**Student:** Hohenberg and Kohn say that a ground-state density fixes the potential up to a constant. Why should a lattice change that?

**Lecturer:** Test it. Model Cu$_3$ as a triangle with one orthonormal s orbital per atom, and keep two noninteracting electrons of equal spin, hence two spinless fermions:

$$H=-t\sum_{i\ne j}c_i^\dagger c_j+\sum_i v_i\,c_i^\dagger c_i,\qquad t>0.$$

Label states by the empty site, $|i\rangle=c_i\,c_1^\dagger c_2^\dagger c_3^\dagger|0\rangle$. Anticommutation reverses the hopping sign:

$$H_{ij}=+t\quad(i\ne j),\qquad H_{ii}=V-v_i,\qquad V=v_1+v_2+v_3.$$

A normalized state $\sum_i\psi_i|i\rangle$ with occupations $n_i$ has hole densities $h_i=1-n_i=|\psi_i|^2$. These fill the density triangle $h_i\ge0$, $\sum_i h_i=1$.

**Student:** At $v=0$, symmetry surely forces $h_i=1/3$.

**Lecturer:** Not with degeneracy. The uniform vector has energy $2t$, and the twofold ground space $\sum_i\psi_i=0$ has energy $-t$. Up to a phase, its states are

$$\psi_j=\frac{e^{i\theta_j}\cos a+e^{i(\varphi-\theta_j)}\sin a}{\sqrt3},\qquad\theta_j=\frac{2\pi(j-1)}{3},$$

with $0\le a\le\pi/2$ and $0\le\varphi<2\pi$. Therefore

$$h_j=\frac{1+\sin2a\,\cos(\theta_j+\varphi)}{3},\qquad\sum_j h_j^2=\frac13+\frac{\sin^22a}{6}.$$

This point lies at distance $\sin2a/\sqrt6$ from the triangle's center, at polar angle $\varphi$. The ground densities thus fill the disk

$$\sum_j h_j^2\le\frac12.$$

Its rim is the incircle, touching the edges at their midpoints. One touching point is $h=(0,\tfrac12,\tfrac12)$, or $n=(1,\tfrac12,\tfrac12)$, from the state $\psi_A=(0,1,-1)/\sqrt2$.

**Student:** That is one potential with many densities. I asked for one density with many potentials.

**Lecturer:** Then take $v=(v_1,0,0)$. The two amplitudes for the hole to hop onto site 1 cancel, so $\psi_A$ remains an eigenvector, with $E_A=v_1-t$. The vectors $(1,0,0)$ and $(0,1,1)/\sqrt2$ give the remaining block,

$$\begin{pmatrix}0&\sqrt2\,t\\ \sqrt2\,t&v_1+t\end{pmatrix},\qquad E_\pm=\frac{v_1+t\pm B}{2},\qquad B=\sqrt{(v_1+t)^2+8t^2}.$$

**Student:** An eigenvector need not be the ground state.

**Lecturer:** Compare the energies:

$$2(E_--E_A)=3t-v_1-B,\qquad(3t-v_1)^2-B^2=-8tv_1.$$

For $v_1<0$ these give $E_->E_A$, so $\psi_A$ is the nondegenerate ground state. Hence $n=(1,\tfrac12,\tfrac12)$ is a ground density for every $v_1\le0$, and these potentials do not differ by a constant. For $v_1>0$ the order reverses, and the Hellmann–Feynman theorem gives

$$n_1=\frac{\partial E_-}{\partial v_1}=\frac12\left(1-\frac{v_1+t}{B}\right).$$

With an assumed $t=1$ eV, the model yields:

| $v_1$ (eV) | $E_A$ (eV) | $E_-$ (eV) | Ground-state $n_1$ |
|---|---|---|---|
| −2 | -3.000 | -2.000 | 1 |
| −0.5 | -1.500 | -1.186 | 1 |
| 0.5 | -0.500 | -0.851 | 0.266 |

**Student:** The first two rows share a density without any degeneracy. Which step of the general proof breaks?

**Lecturer:** The second of its two steps. Let two potentials share a ground density. In either potential, the two ground states have equal potential energy, so the variational principle makes their kinetic energies equal too. Each is then a ground state of both Hamiltonians. That step survives.

Now subtract the two Schrödinger equations for such a common state $\psi$, writing $\delta$ for differences:

$$(\delta V-\delta v_i-\delta E)\,\psi_i=0.$$

If no $\psi_i$ vanishes, divide by it: all $\delta v_i$ are equal. The continuum proof divides likewise, under the premise that the wave function is nonzero almost everywhere. But $\psi_A$ vanishes in its first component, so the equation for $i=1$ imposes nothing.

**Student:** So uniqueness survives on the rest of the disk?

**Lecturer:** Yes. There every $h_i>0$, which forces a constant potential. Within the disk, uniqueness fails at the three touching points, where one site is full and lowering its potential leaves the density unchanged.

Compare $E_A$ with $E_-$ as $v_1$ varies, at $t=1$ eV and $v_2=v_3=0$: the lower curve is the ground energy, and its slope is $n_1$. For $v_1<0$ the straight line $E_A$ lies lower, so all these potentials share $n_1=1$. Beyond the crossing at $v_1=0$, the curved branch $E_-$ takes over, and the density changes with the potential.

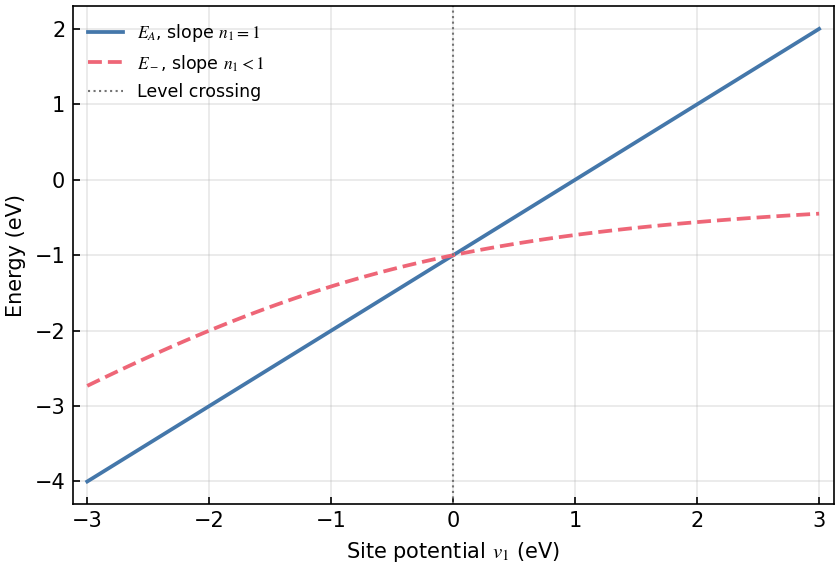

